# The assumption $w\gg mc^2$ in the nuclear polarisation shift of s levels

## The result and its premises

The electric field of an s electron polarises the nucleus, and the induced dipole lowers the level. We use $\hbar=c=1$ and Gaussian charges, so that $e^2=\alpha$, and write $m$ for the electron mass. The shift of the level $n$s is

$$\Delta E_n=-5m\alpha\,|\phi_n(0)|^2\,\alpha_E\left[\ln\frac{2\bar w}{m}+\frac{19}{30}\right].\tag{1}$$

Here $|\phi_n(0)|^2=(Z\alpha m)^3/(\pi n^3)$ is the electron density at a nucleus of charge $Ze$. The nucleus has excited states $a$ with excitation energies $w_a$ and dipole matrix elements $d_a=\langle a|d_z|0\rangle$, with $|d_a|^2$ averaged over the orientation of the ground state. Its static polarisability $\alpha_E$, which is a volume, and the share $p_a$ of each state in it are

$$\alpha_E=\sum_a\frac{2|d_a|^2}{w_a},\qquad p_a=\frac{2|d_a|^2}{w_a\,\alpha_E}.$$

Angle brackets denote the average $\langle f\rangle=\sum_a p_a f(w_a)$. The mean energy in (1) is defined by $\ln\bar w=\langle\ln w\rangle$.

Equation (1) rests on three premises.

1. **Point dipole.** The nucleus is fixed and couples through $-\mathbf d\cdot\mathbf E$, with the field taken at its centre. This is the long-wavelength limit $w_a\ll 1/R$ for a nucleus of radius $R$.
2. **Lowest order in the binding.** Two photons are exchanged. The electron is at rest before and after the exchange and propagates as a free Dirac particle in between. Binding enters through the factor $|\phi_n(0)|^2$.
3. **Light electron.** Every excitation energy satisfies $w_a\gg m$.

This page keeps premises 1 and 2 and drops premise 3. We derive the shift for arbitrary $w/m$, find the step at which premise 3 is used, and evaluate the first correction for the 1s–2s interval of deuterium.

## The two-photon exchange at any $w/m$

By premise 1, the nucleus responds to a field of frequency $q_0$ through its dynamic polarisability

$$\chi(q_0)=\alpha_E\left\langle\frac{w^2}{w^2-q_0^2}\right\rangle .$$

By premise 2, the electron enters and leaves with four-momentum $p=(m,\mathbf 0)$, so both photons carry the same loop momentum $q=(q_0,\mathbf k)$. We use the metric $(+,-,-,-)$ and write $k=|\mathbf k|$. The loop is the product of $\chi(q_0)$, two photon propagators $1/q^2$ and the electron line.

The electric field of a photon is proportional to $q_0\mathbf A-\mathbf kA^0$. Each photon therefore attaches to the electron line through the matrix $V^i=q_0\gamma^i-k^i\gamma^0$, where $i$ is the direction of the dipole. Averaged over the electron spin and summed over $i$, the electron line is

$$T=\sum_i\frac{\operatorname{Tr}\left[(\gamma\cdot p+m)V^i(\gamma\cdot p+\gamma\cdot q+m)V^i\right]}{4m\left[(p+q)^2-m^2\right]}=\frac{2mk^2-q_0(k^2-3q_0^2)}{q^2+2mq_0}.$$

The other factors in the loop are even in $q_0$, so we may replace $T$ by its even part. With the Feynman prescription, the poles at positive $q_0$ lie below the real axis and those at negative $q_0$ lie above it. The contour can thus be rotated to $q_0=i\xi$. With $Q^2=\xi^2+k^2$, the even part becomes

$$T_{\rm even}=-2m\,\frac{Q^4+2\xi^4}{Q^4+4m^2\xi^2},$$

and the shift is

$$\Delta E_n=C\,|\phi_n(0)|^2\int\frac{d\xi\,d^3k}{(2\pi)^4}\,\chi(i\xi)\,\frac{T_{\rm even}}{Q^4}.\tag{2}$$

The constant $C$ collects the coupling constants and phases and is independent of $m$ and $w_a$. We can therefore fix it in the limit of a nonrelativistic electron with an instantaneous Coulomb interaction. The electron–dipole potential has a Fourier component of modulus $4\pi e|\mathbf d\cdot\mathbf k|/k^2$, and the intermediate electron has kinetic energy $\epsilon=k^2/2m$. Second-order perturbation theory gives

$$\Delta E_n^{\rm NR}=-(4\pi)^2\alpha\,|\phi_n(0)|^2\int\frac{d^3k}{(2\pi)^3}\,\frac1{k^2}\sum_a\frac{|d_a|^2}{w_a+\epsilon}.$$

In (2) this limit is the region $\xi\ll k$, where $T_{\rm even}/Q^4$ tends to $-\epsilon/[k^2(\epsilon^2+\xi^2)]$. The frequency integral then follows from

$$\int_{-\infty}^{\infty}\frac{d\xi}{2\pi}\,\frac{2w}{w^2+\xi^2}\,\frac{\epsilon}{\epsilon^2+\xi^2}=\frac1{w+\epsilon},$$

and the two expressions agree for $C=(4\pi)^2\alpha$.

## Where the assumption enters

Introduce four-dimensional polar coordinates with $\xi=Qu$, so that $d\xi\,d^3k=4\pi Q^3\sqrt{1-u^2}\,dQ\,du$. The integrand is even in $u$, and (2) becomes

$$\Delta E_n=-5m\alpha\,|\phi_n(0)|^2\,\alpha_E\,\langle G\rangle,\tag{3}$$

with

$$G=\frac{16}{5\pi}\int_0^1du\,\sqrt{1-u^2}\,(1+2u^4)\int_0^\infty\frac{Q\,dQ}{Q^2+4m^2u^2}\,\frac{w^2}{w^2+Q^2u^2}.$$

The radial integral contains two scales. The electron propagator cuts it off below $Q=2mu$, and the nuclear response cuts it off above $Q=w/u$. The ratio of these scales is $xu^2$, where

$$x=\frac{2m}{w}$$

compares the threshold for creating an electron–positron pair with the nuclear excitation energy. Partial fractions in $Q^2$ give the radial integral as $\ln(1/xu^2)/(1-x^2u^4)$, so that

$$G(x)=\frac{16}{5\pi}\int_0^1du\,\sqrt{1-u^2}\,(1+2u^4)\,\frac{\ln(1/xu^2)}{1-x^2u^4}.\tag{4}$$

Equations (3) and (4) follow from premises 1 and 2 for any $w/m$. **Premise 3 enters at the next step, where the denominator $1-x^2u^4$ is replaced by 1.** That replacement keeps the logarithm of the ratio of the two cutoffs and discards the powers of this ratio.

## The first correction

For $x<1$, that is $w>2m$, the denominator can be expanded as a geometric series in $x^2u^4$. Every term of the resulting integrand is positive, so the series may be integrated term by term. It runs in even powers of $x$, each multiplied by a linear function of $\ln x$. There is consequently no correction linear in $m/w$.

The integrals we need are the beta integrals

$$I_\nu=\frac{16}{\pi}\int_0^1du\,\sqrt{1-u^2}\,u^{2\nu}=\frac{4\,\Gamma(\nu+\frac12)}{\sqrt\pi\,\Gamma(\nu+2)}$$

and their derivatives with respect to $\nu$, which insert a factor $\ln u^2$. With $L=\ln(4/x)=\ln(2w/m)$ and the digamma function $\psi$,

$$\frac{16}{\pi}\int_0^1du\,\sqrt{1-u^2}\,u^{2\nu}\ln\frac1{xu^2}=I_\nu\,(L+b_\nu),$$

where $b_\nu=\psi(\nu+2)-\psi(\nu+\frac12)-\ln4$. The first two orders require three values of $\nu$.

| $\nu$ | $I_\nu$ | $b_\nu$ |
|---|---|---|
| 0 | $4$ | $1$ |
| 2 | $1/2$ | $-5/6$ |
| 4 | $7/32$ | $-449/420$ |

The term of order $x^0$ is

$$G_0=\frac15\left[I_0(L+b_0)+2I_2(L+b_2)\right]=L+\frac{19}{30}.$$

Averaging it over the spectrum and inserting it in (3) reproduces (1). The term of order $x^2$ is

$$\delta=\frac{x^2}{5}\left[I_2(L+b_2)+2I_4(L+b_4)\right]=\frac34\,\frac{m^2}{w^2}\left(L-\frac{283}{300}\right).\tag{5}$$

The shift with its first correction is therefore

$$\boxed{\Delta E_n\simeq-5m\alpha\,|\phi_n(0)|^2\,\alpha_E\left[\ln\frac{2\bar w}{m}+\frac{19}{30}+\frac34\left\langle\frac{m^2}{w^2}\left(\ln\frac{2w}{m}-\frac{283}{300}\right)\right\rangle\right].}\tag{6}$$

For $w>2m$ the term $\delta$ is the integral of a positive function, so the correction lowers the level further. It carries the same factor $|\phi_n(0)|^2$ as the leading term, so its relative size is the same for all $n$.

The rest of the series can be bounded. The integrand of $G-G_0-\delta$ equals the integrand of $\delta$ multiplied by $x^2u^4/(1-x^2u^4)$. This factor increases with $u$ and reaches $x^2/(1-x^2)$ at $u=1$. Hence

$$0<G-G_0-\delta<\frac{x^2}{1-x^2}\,\delta\qquad(x<1).\tag{7}$$

## Size for the 1s–2s interval of deuterium

We take $Z=N=1$, $A=N+Z=2$ and the given polarisability $\alpha_E=$ 0.63 fm³. From here on, energies are quoted in ordinary units. The 2s density at the nucleus is $1/8$ of the 1s density, so the 1s level is lowered more and the transition frequency rises by

$$\Delta f=\frac{\Delta E_2-\Delta E_1}{h}=K\langle G\rangle,\qquad K=\frac{35}{8}\,\frac{\alpha\,mc^2}{h}\,\frac{\alpha_E}{\pi a_0^3},$$

where $a_0$ is the Bohr radius. The scale is $K=$ 5.34 kHz.

The averages in (6) require a spectrum, which we constrain by the Thomas–Reiche–Kuhn dipole sum rule. We assume nonrelativistic nucleons of equal mass $M_N$, taken as the mean of the proton and neutron masses, and forces that commute with the dipole operator. With the dipole measured from the nuclear centre of mass, the rule reads $\sum_a2w_a|d_a|^2=e^2\hbar^2NZ/(AM_N)$. Its left side is $\alpha_E\langle w^2\rangle$, so

$$\alpha_E=\frac{e^2\hbar^2NZ}{AM_Nw_0^2},\qquad w_0^2=\langle w^2\rangle.\tag{8}$$

This fixes $w_0=$ 6.88 MeV. We use two assumed model spectra that share this $w_0$ and this $\alpha_E$. The numbers below belong to these models, with premises 1 and 2 applied to the whole spectrum.

### One resonance

Assume that all the strength lies in a single resonance, which by (8) sits at $w_0$. Then $x=$ 0.148 and $L_0=\ln(2w_0/mc^2)=$ 3.29. The leading bracket is $G_0=$ 3.93, and (5) gives $\delta=$ 0.00971.

The correction raises the transition frequency by $K\delta=$ 51.8 Hz. Numerical integration of (4) gives $K(G-G_0)=$ 52.4 Hz for all orders in $m/w$ together, in agreement with the bound (7).

The first correction $K\delta$ almost coincides with the all-order result $K(G-G_0)$ near $w_0$, and falls increasingly short of it as the excitation energy drops towards the pair threshold $2mc^2=$ 1.02 MeV. The plot shows both for a single resonance whose energy $w$ is varied at fixed $K=$ 5.34 kHz, so that the sum rule (8) is met only at the marked $w_0$. Over the whole range the all-order result lies between $K\delta$ and the upper bound $K\delta/(1-x^2)$ that follows from (7).

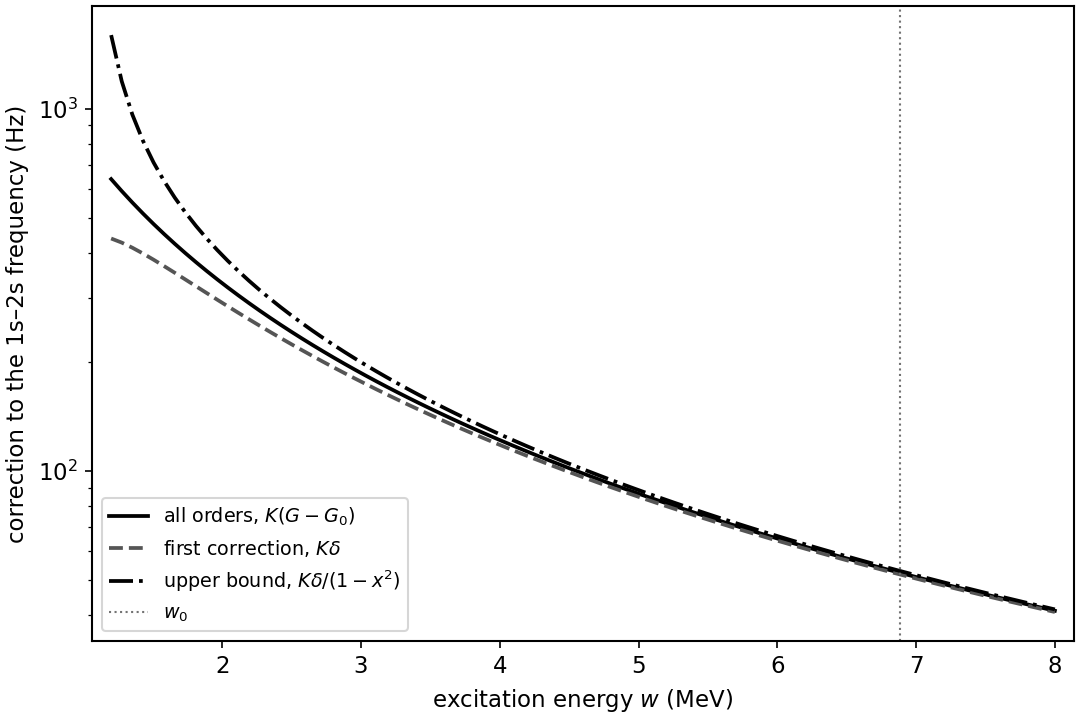

### One resonance gives the smallest correction

Regard $\delta$ as a function of $s=w^2$. Differentiating (5) twice, with $c=1$, gives

$$\frac{d^2\delta}{ds^2}=\frac{3m^2}{2s^3}\left(L-\frac{127}{75}\right).$$

Thus $\delta$ is convex in $s$ for energies above $w_c=\frac12mc^2\exp(127/75)=$ 1.39 MeV. The sum rule fixes the mean of $s$. For any spectrum that obeys (8) and lies above $w_c$, Jensen's inequality then gives $\langle\delta\rangle\ge\delta(w_0)$.

The logarithm is concave in $s$, so the same inequality gives $\bar w\le w_0$. Spreading the strength within this range therefore increases the correction and reduces the leading term.

### A continuum above a threshold

To put a size on this effect, assume a continuum that starts at an energy $w_{\rm th}$. In the variable $t=w_{\rm th}/w$, give it the assumed distribution of polarisability

$$p(t)\,dt=\frac{128}{3\pi}\,t^{3/2}(1-t)^{3/2}\,dt,\qquad0<t<1.$$

In terms of the beta function $B$, its moments are

$$\langle t^r\rangle=\frac{B(r+\frac52,\frac52)}{B(\frac52,\frac52)},\qquad\langle t^r\ln t\rangle=\langle t^r\rangle\left[\psi(r+\tfrac52)-\psi(r+5)\right].$$

The case $r=-2$ gives $\langle w^2\rangle=16\,w_{\rm th}^2$, so the sum rule requires $w_{\rm th}=w_0/4=$ 1.72 MeV. This threshold exceeds both $2mc^2$ and $w_c$, so the series and both inequalities apply to the whole continuum.

The case $r=0$ gives $\langle\ln t\rangle=\frac7{12}-\ln4$, and hence $\bar w=w_0\exp(-7/12)$. The case $r=2$ gives $\langle t^2\rangle=\frac7{24}$ and $\langle t^2\ln t\rangle=\frac7{24}\left(\frac{379}{420}-\ln4\right)$. Inserting these in (6) yields

$$\langle G_0\rangle=L_0-\frac7{12}+\frac{19}{30},\qquad\langle\delta\rangle=\frac72\left(\frac{mc^2}{w_0}\right)^2\left(L_0-\frac{323}{175}\right).$$

### Comparison

The last row of the table is the upper bound (7), averaged over each spectrum and multiplied by $K$.

| Quantity | One resonance | Continuum |
|---|---|---|
| Mean energy $\bar w$ (MeV) | 6.88 | 3.84 |
| Leading shift $K\langle G_0\rangle$ (kHz) | 21.0 | 17.9 |
| First correction $K\langle\delta\rangle$ (Hz) | 51.8 | 149 |
| First correction relative to leading shift (%) | 0.25 | 0.84 |
| Bound on all higher orders in $m/w$ (Hz) | 1.2 | 26 |

In both models the first correction raises the 1s–2s frequency by less than one per cent of the leading polarisation shift. It is 2.9 times as large for the continuum as for the single resonance. The leading shifts of the two models differ, with $\bar w$ of the continuum, by $K\ln(w_0/\bar w)=$ 3.11 kHz, which is 21 times the larger of the two corrections. At fixed $\alpha_E$ and fixed sum rule, the choice between these spectra therefore changes the predicted interval more than dropping the assumption $w\gg mc^2$ does.